# Quantum combs: normalisation and realisation

An $N$-step quantum comb is the Choi operator of a network that receives a system, returns it, receives it again, and keeps a memory in between. This page proves three statements for finite-dimensional spaces:

1. **Normalisation.** An operator $R^{(N)}\ge 0$ on $\mathcal H_0\otimes\dots\otimes\mathcal H_{2N-1}$ is the Choi operator of an $N$-step causal network if and only if there are operators $R^{(k)}$ with
$$\mathrm{Tr}_{2k-1}R^{(k)}=I_{2k-2}\otimes R^{(k-1)},\qquad k=1,\dots,N,\qquad R^{(0)}=1. \tag{1}$$
2. **Realisation.** Such an operator is realised by a chain of $N$ isometries with memory, the last memory being discarded.
3. **Composition.** Networks compose by the link product of their Choi operators.

The even spaces $\mathcal H_{2k-2}$ are inputs and the odd spaces $\mathcal H_{2k-1}$ are outputs. The dimension of $\mathcal H_j$ is $d_j$. Tensor factors are identified by their labels, so their written order carries no meaning. Condition (1) fixes the lower operators: tracing it over $\mathcal H_{2k-2}$ gives $R^{(k-1)}=\mathrm{Tr}_{2k-2,2k-1}R^{(k)}/d_{2k-2}$.

## Premises

**Choi operator.** For a linear map $\mathcal C$ from operators on $\mathcal X$ to operators on $\mathcal Y$, and a fixed orthonormal basis of $\mathcal X$,
$$C=\sum_{ij}|i\rangle\langle j|\otimes\mathcal C(|i\rangle\langle j|).$$
By Choi's theorem $\mathcal C$ is completely positive if and only if $C\ge0$. Further,
$$\mathrm{Tr}_{\mathcal Y}C=\sum_{ij}|i\rangle\langle j|\,\mathrm{Tr}\,\mathcal C(|i\rangle\langle j|),$$
which equals $I_{\mathcal X}$ if and only if $\mathrm{Tr}\,\mathcal C(|i\rangle\langle j|)=\delta_{ij}$, that is, if and only if $\mathcal C$ preserves the trace. A channel is a map with both properties. A state is its own Choi operator, with a trivial input. The trace over a space $\mathcal S$ is a map with Choi operator $I_{\mathcal S}$.

**Causal network.** Take memory spaces $\mathcal A_0=\mathbb C,\mathcal A_1,\dots,\mathcal A_N$ and channels $\mathcal C_k$ that map operators on $\mathcal H_{2k-2}\otimes\mathcal A_{k-1}$ to operators on $\mathcal H_{2k-1}\otimes\mathcal A_k$. The network applies $\mathcal C_1,\dots,\mathcal C_N$ in this order and traces out $\mathcal A_N$. Its Choi operator is that of the resulting map from all inputs to all outputs.

## The link product

Let $A$ act on $\mathcal X\otimes\mathcal S$ and $B$ on $\mathcal S\otimes\mathcal Y$. Expand both in the basis of the shared space:
$$A=\sum_{ss'}A_{ss'}\otimes|s\rangle\langle s'|,\qquad B=\sum_{ss'}|s\rangle\langle s'|\otimes B_{ss'}.$$
The link product is
$$A*B=\sum_{ss'}A_{ss'}\otimes B_{ss'}=\mathrm{Tr}_{\mathcal S}\big[(A^{T_{\mathcal S}}\otimes I_{\mathcal Y})(I_{\mathcal X}\otimes B)\big]. \tag{2}$$
The second form follows because the partial transpose turns $|s\rangle\langle s'|$ into $|s'\rangle\langle s|$, and $\mathrm{Tr}\big(|s'\rangle\langle s|t\rangle\langle t'|\big)=\delta_{st}\delta_{s't'}$.

**Positivity.** With the unnormalised vector $|I\rangle\!\rangle=\sum_s|s\rangle|s\rangle$ on two copies of $\mathcal S$, one from $A$ and one from $B$,
$$A*B=\langle\!\langle I|\,(A\otimes B)\,|I\rangle\!\rangle .$$
Hence $A,B\ge0$ implies $A*B\ge0$.

**Partial trace.** Setting $B=I_{\mathcal S}$ gives $A*I_{\mathcal S}=\sum_sA_{ss}=\mathrm{Tr}_{\mathcal S}A$.

**Order and grouping.** In a product of several operators in which no space occurs in more than two factors, each shared space is summed over once. Finite sums can be reordered, so the result is independent of order and grouping.

**Composition of maps.** Let $\mathcal A$ have input $\mathcal X_{\rm in}$ and output $\mathcal X_{\rm out}\otimes\mathcal S$, and let $\mathcal B$ have input $\mathcal S\otimes\mathcal Y_{\rm in}$ and output $\mathcal Y_{\rm out}$. Write $\mathcal A(\cdot)=\sum_{ss'}\mathcal A_{ss'}(\cdot)\otimes|s\rangle\langle s'|$. Applying $\mathcal A$ and then $\mathcal B$ gives a map with Choi operator
$$\sum_{ii'jj'}|i\rangle\langle i'|\otimes|j\rangle\langle j'|\otimes\sum_{ss'}\mathcal A_{ss'}(|i\rangle\langle i'|)\otimes\mathcal B(|s\rangle\langle s'|\otimes|j\rangle\langle j'|).$$
The sum over $i,i'$ produces $A_{ss'}$ and the sum over $j,j'$ produces $B_{ss'}$. What remains is $\sum_{ss'}A_{ss'}\otimes B_{ss'}=A*B$. Sequential application of maps is therefore the link product of their Choi operators.

## A network satisfies the condition

Let $R^{(k)}$ be the Choi operator of the first $k$ steps with $\mathcal A_k$ traced out. By the composition rule,
$$R^{(k)}=C_1*C_2*\dots*C_k*I_{\mathcal A_k}.$$
Each factor is positive, so $R^{(k)}\ge0$. Tracing over $\mathcal H_{2k-1}$ adds a factor $I_{2k-1}$. Regrouping and using trace preservation of $\mathcal C_k$,
$$\mathrm{Tr}_{2k-1}R^{(k)}=C_1*\dots*C_{k-1}*\big(\mathrm{Tr}_{\mathcal H_{2k-1}\otimes\mathcal A_k}C_k\big)=C_1*\dots*C_{k-1}*\big(I_{2k-2}\otimes I_{\mathcal A_{k-1}}\big).$$
The factor $I_{2k-2}$ shares no space with the others and stands as a tensor factor. The rest is $R^{(k-1)}$. For $k=1$ no earlier channel is present and the right side is $I_0$, so $R^{(0)}=1$. This is (1).

## The condition yields a network

**Lemma.** Let $|\Psi\rangle\in\mathcal X\otimes\mathcal P$ and $|\Phi\rangle\in\mathcal X\otimes\mathcal Q$ have the same reduced operator $\rho$ on $\mathcal X$, and let $\dim\mathcal P=\mathrm{rank}\,\rho$. Then an isometry $V:\mathcal P\to\mathcal Q$ exists with $(I\otimes V)|\Psi\rangle=|\Phi\rangle$.

*Proof.* Write $\rho=\sum_a r_a|e_a\rangle\langle e_a|$ with $r_a>0$ and orthonormal $|e_a\rangle$. Neither vector has a component outside the span of the $|e_a\rangle$, since its squared norm there would be the trace of $\rho$ on the complement, which is zero. Thus
$$|\Psi\rangle=\sum_a|e_a\rangle|p_a\rangle,\qquad|\Phi\rangle=\sum_a|e_a\rangle|q_a\rangle .$$
Comparing the reduced operators with $\rho$ gives $\langle p_b|p_a\rangle=\langle q_b|q_a\rangle=r_a\delta_{ab}$. The vectors $|p_a\rangle/\sqrt{r_a}$ are orthonormal, and their number is $\dim\mathcal P$, so they form a basis of $\mathcal P$. Define
$$V=\sum_a\frac{|q_a\rangle\langle p_a|}{r_a}.$$
Then $V|p_a\rangle=|q_a\rangle$ and $V^\dagger V=\sum_a|p_a\rangle\langle p_a|/r_a=I_{\mathcal P}$. $\square$

**Construction.** Let $R^{(N)}\ge0$ satisfy (1). The partial trace of a positive operator is positive, so (1) gives $R^{(k)}\ge0$ for every lower $k$ in turn. Choose a memory $\mathcal A_k$ of dimension $\mathrm{rank}\,R^{(k)}$ with orthonormal basis $|m\rangle$. From the spectral decomposition $R^{(k)}=\sum_m|r_m\rangle\langle r_m|$ with orthogonal non-zero vectors $|r_m\rangle$, form
$$|\Phi_k\rangle=\sum_m|r_m\rangle\otimes|m\rangle,\qquad \mathrm{Tr}_{\mathcal A_k}|\Phi_k\rangle\langle\Phi_k|=R^{(k)},\qquad|\Phi_0\rangle=1 .$$

Let $\mathcal H'_{2k-2}$ be a copy of $\mathcal H_{2k-2}$ and let $|I_{2k-2}\rangle\!\rangle=\sum_i|i\rangle|i'\rangle$ on the two. Compare two vectors:

- $|I_{2k-2}\rangle\!\rangle\otimes|\Phi_{k-1}\rangle$, reduced by tracing over $\mathcal H'_{2k-2}\otimes\mathcal A_{k-1}$, gives $I_{2k-2}\otimes R^{(k-1)}$. The rank of this operator is $d_{2k-2}\,\mathrm{rank}\,R^{(k-1)}$, which is the dimension of the space traced out.
- $|\Phi_k\rangle$, reduced by tracing over $\mathcal H_{2k-1}\otimes\mathcal A_k$, gives $\mathrm{Tr}_{2k-1}R^{(k)}$.

By (1) the two reduced operators coincide. The lemma supplies an isometry
$$V_k:\ \mathcal H'_{2k-2}\otimes\mathcal A_{k-1}\to\mathcal H_{2k-1}\otimes\mathcal A_k,\qquad V_k\,|I_{2k-2}\rangle\!\rangle|\Phi_{k-1}\rangle=|\Phi_k\rangle. \tag{3}$$
Iterating (3) from $k=1$ to $N$, with $W=V_N\cdots V_1$ and each $V_k$ extended by the identity on the other spaces,
$$|\Phi_N\rangle=\sum_{i_0,i_2,\dots}|i_0i_2\dots i_{2N-2}\rangle\otimes W|i_0i_2\dots i_{2N-2}\rangle .$$
Therefore $|\Phi_N\rangle\langle\Phi_N|$ is the Choi operator of $\rho\mapsto W\rho W^\dagger$. Tracing out $\mathcal A_N$ leaves $R^{(N)}$. The channels $\rho\mapsto V_k\rho V_k^\dagger$ form a causal network with Choi operator $R^{(N)}$. This proves statements 1 and 2, with a memory of dimension $\mathrm{rank}\,R^{(k)}$ after step $k$.

## Joining networks

Join outputs of one network to inputs of another such that all channels can be ordered with each one acting after those that feed it. Applying them in that order gives the link product of all their Choi operators and of the identities that discard the final memories. Each joined space occurs in two factors, so the product can be regrouped: the factors of the first network form $R$, those of the second form $S$, and the joint network has Choi operator $R*S$. This is statement 3.

For a two-step comb with input state $\rho$ and a channel with Choi operator $F$ inserted from $\mathcal H_1$ to $\mathcal H_2$, the output state is
$$\rho_{\rm out}=R^{(2)}*\rho*F=\mathrm{Tr}_{012}\big[R^{(2)}(\rho^T\otimes F^T\otimes I_3)\big]. \tag{4}$$

## Exciton in an InAs dot with phonon memory

### The model and its comb

The model of the dot has an empty state $|0\rangle$ and an exciton state $|1\rangle$. Acoustic phonons couple to the exciton:
$$H=\hbar\omega_X|1\rangle\langle1|+\sum_q\hbar\omega_qb_q^\dagger b_q+|1\rangle\langle1|\,\hbar B,\qquad B=\sum_q\lambda_q(b_q+b_q^\dagger),$$
with real $\lambda_q$. The phonons start in the thermal state $\rho_B$ of their free Hamiltonian, uncorrelated with the dot. The dot evolves for a time $\tau$, a pulse acts on it instantaneously, and it evolves for another $\tau$. The $\omega_X$ term commutes with $H$ and is removed by describing states and pulses in the frame rotating at $\omega_X$.

If the dot is in $|a\rangle$, the phonons evolve during one step by $U_a=\exp[-i\tau(\sum_q\omega_qb_q^\dagger b_q+aB)]$. For inputs $|a\rangle\langle a'|$ on $\mathcal H_0$ and $|b\rangle\langle b'|$ on $\mathcal H_2$, the definition of the Choi operator gives
$$R^{(2)}=\sum_{aba'b'}K_{ab,a'b'}\,|aabb\rangle\langle a'a'b'b'|,\qquad K_{ab,a'b'}=\mathrm{Tr}\big[U_bU_a\,\rho_B\,U_{a'}^\dagger U_{b'}^\dagger\big].$$
For any coefficients $z_{ab}$, with $Z=\sum_{ab} z_{ab}^*U_bU_a$, the quadratic form of $K$ is $\mathrm{Tr}[Z\rho_BZ^\dagger]\ge0$. Hence $R^{(2)}\ge0$.

The trace over $\mathcal H_3$ sets $b=b'$. Then $U_b$ cancels under the trace:
$$K_{ab,a'b}=\mathrm{Tr}[U_a\rho_BU_{a'}^\dagger]\equiv K^{(1)}_{a,a'} .$$
So $\mathrm{Tr}_3R^{(2)}=I_2\otimes R^{(1)}$ with $R^{(1)}=\sum_{aa'}K^{(1)}_{a,a'}|aa\rangle\langle a'a'|$. Since $K^{(1)}_{a,a}=1$, also $\mathrm{Tr}_1R^{(1)}=I_0$. Condition (1) holds.

### The phonon factor

In the interaction picture of the free phonons, let $x(t)$ equal $a$ in the first step and $b$ in the second, and let $x'(t)$ do the same for $a',b'$. The free evolution cancels in the trace, and
$$K=\Big\langle\big[\mathcal T e^{-i\int x'B\,dt}\big]^\dagger\,\mathcal T e^{-i\int xB\,dt}\Big\rangle .$$
$B$ is linear in the oscillators and $\rho_B$ is thermal, so by Wick's theorem the average is the exponential of its second-order term. Put $D(t-t')=\langle B(t)B(t')\rangle$, for which $D(-s)=D(s)^*$. The terms with both factors from the right exponential, both from the left, and one from each combine to
$$\ln K=-\int_0^{2\tau}\!dt\int_0^t\!dt'\,[x(t)-x'(t)]\,[D(t-t')x(t')-D^*(t-t')x'(t')] .$$

With the spectral density $J(\omega)=\sum_q\lambda_q^2\delta(\omega-\omega_q)$ and the thermal occupations,
$$D(s)=\int_0^\infty d\omega\,J(\omega)\Big[\coth\frac{\hbar\omega}{2k_BT}\cos\omega s-i\sin\omega s\Big].$$
Define $G(t)=\int_0^t(t-s)D(s)\,ds$, the integral of $D$ over the triangle $0<t''<t'<t$. Integration over $s$ gives
$$G(t)=\int_0^\infty d\omega\,\frac{J(\omega)}{\omega^2}\Big[\coth\frac{\hbar\omega}{2k_BT}\,(1-\cos\omega t)+i(\sin\omega t-\omega t)\Big].$$
The triangle of side $2\tau$ consists of two triangles of side $\tau$ and one square. The square contributes $\chi=G(2\tau)-2G(\tau)$. With $G\equiv G(\tau)$,
$$\ln K_{ab,a'b'}=-(a-a')(Ga-G^*a')-(b-b')(Gb-G^*b'+\chi a-\chi^*a'). \tag{5}$$
The terms in $\chi$ tie the second step to the first.

### The memory as a chain of isometries

From (5), $K^{(1)}_{1,0}=e^{-G}\equiv\kappa$. For $\mathrm{Re}\,G>0$ one has $\lvert\kappa\rvert<1$, so $R^{(1)}$ has rank 2 and a two-dimensional $\mathcal A_1$ suffices between the steps. Take
$$|u_0\rangle=|0\rangle,\qquad|u_1\rangle=\kappa|0\rangle+\sqrt{1-\lvert\kappa\rvert^2}\,|1\rangle,$$
and four vectors $|v_{ab}\rangle$ with $\langle v_{a'b'}|v_{ab}\rangle=K_{ab,a'b'}$, which exist because $K\ge0$. The chain is
$$V_1|a\rangle=|a\rangle|u_a\rangle,\qquad V_2|b\rangle|u_a\rangle=|b\rangle|v_{ab}\rangle .$$
$V_2$ preserves inner products because $\langle v_{a'b}|v_{ab}\rangle=K^{(1)}_{a,a'}=\langle u_{a'}|u_a\rangle$, which is the comb condition. Discarding the final memory reproduces the coefficients $K_{ab,a'b'}$ of $R^{(2)}$.

### Numbers

Let the dot enter in an equal superposition of $|0\rangle$ and $|1\rangle$. The contrast is the modulus of the output coherence divided by that of the input. Equation (4) selects one element of $K$ for each pulse:

- No pulse ($b=a$): $\lvert K_{11,00}\rvert=e^{-\mathrm{Re}\,G(2\tau)}$.
- Flip $|0\rangle\leftrightarrow|1\rangle$ ($b=1-a$): $\lvert K_{10,01}\rvert=e^{-2\mathrm{Re}\,G+\mathrm{Re}\,\chi}=e^{-4\mathrm{Re}\,G(\tau)+\mathrm{Re}\,G(2\tau)}$.
- Memoryless comb $R^{(1)}\otimes R^{(1)}$, which is (5) with $\chi=0$: $e^{-2\mathrm{Re}\,G(\tau)}$ for both pulses.

Take $J(\omega)=A\,\omega^3e^{-\omega^2/\omega_c^2}$ with assumed parameters $A=$ 0.03 ps² and $\omega_c=$ 2 ps⁻¹, a temperature of 20 K and steps of $\tau=$ 2 ps. The results belong to this model dot. Substituting $\omega=\omega_cx$,
$$\mathrm{Re}\,G(t)=A\omega_c^2\int_0^\infty dx\,x\,e^{-x^2}\coth\!\Big(\frac{\hbar\omega_cx}{2k_BT}\Big)\,[1-\cos(\omega_ctx)] .$$
This gives $\mathrm{Re}\,G(\tau)=$ 0.281 and $\mathrm{Re}\,G(2\tau)=$ 0.285.

| Pulse between the steps | Contrast with phonon memory | Contrast of the memoryless comb |
|---|---|---|
| none | 0.752 | 0.570 |
| flip | 0.432 | 0.570 |

Here $\mathrm{Re}\,\chi=$ −0.277 is negative, so the memory raises the contrast without a pulse and lowers it with a flip. The memory states after the first step overlap by $\lvert\kappa\rvert=$ 0.755. The smallest eigenvalue of $K$ is 0.0735, so $R^{(2)}$ has rank 4. The model's phonon continuum is thus replaced, for every pulse inserted between the two steps, by a two-dimensional memory between them and a four-dimensional one discarded at the end.

The contrast is plotted against the step duration $\tau$ for the two pulses and for the memoryless comb, with $T=$ 20 K, $A=$ 0.03 ps² and $\omega_c=$ 2 ps⁻¹ held fixed. The three curves cross at one duration, where $\mathrm{Re}\,\chi=0$. For shorter steps the flip preserves more contrast than free evolution, and for longer steps it preserves less.

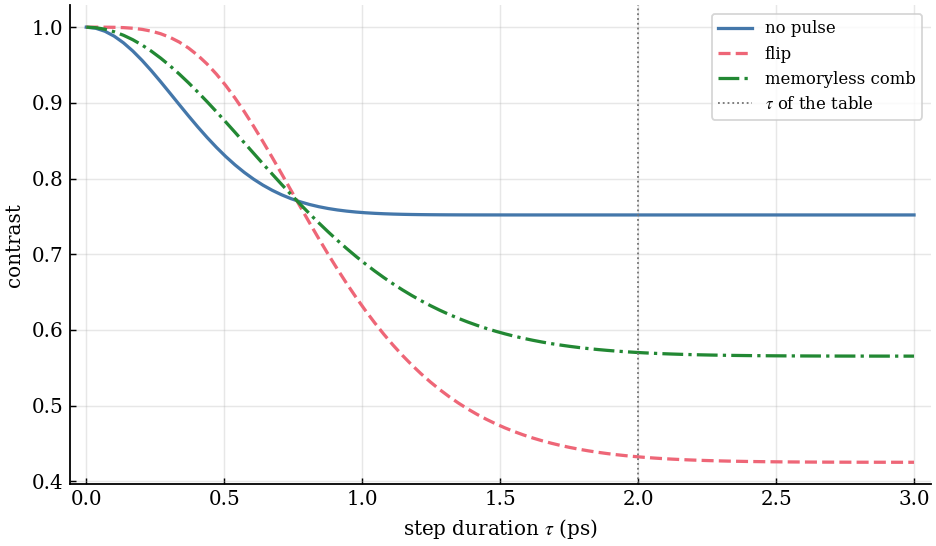

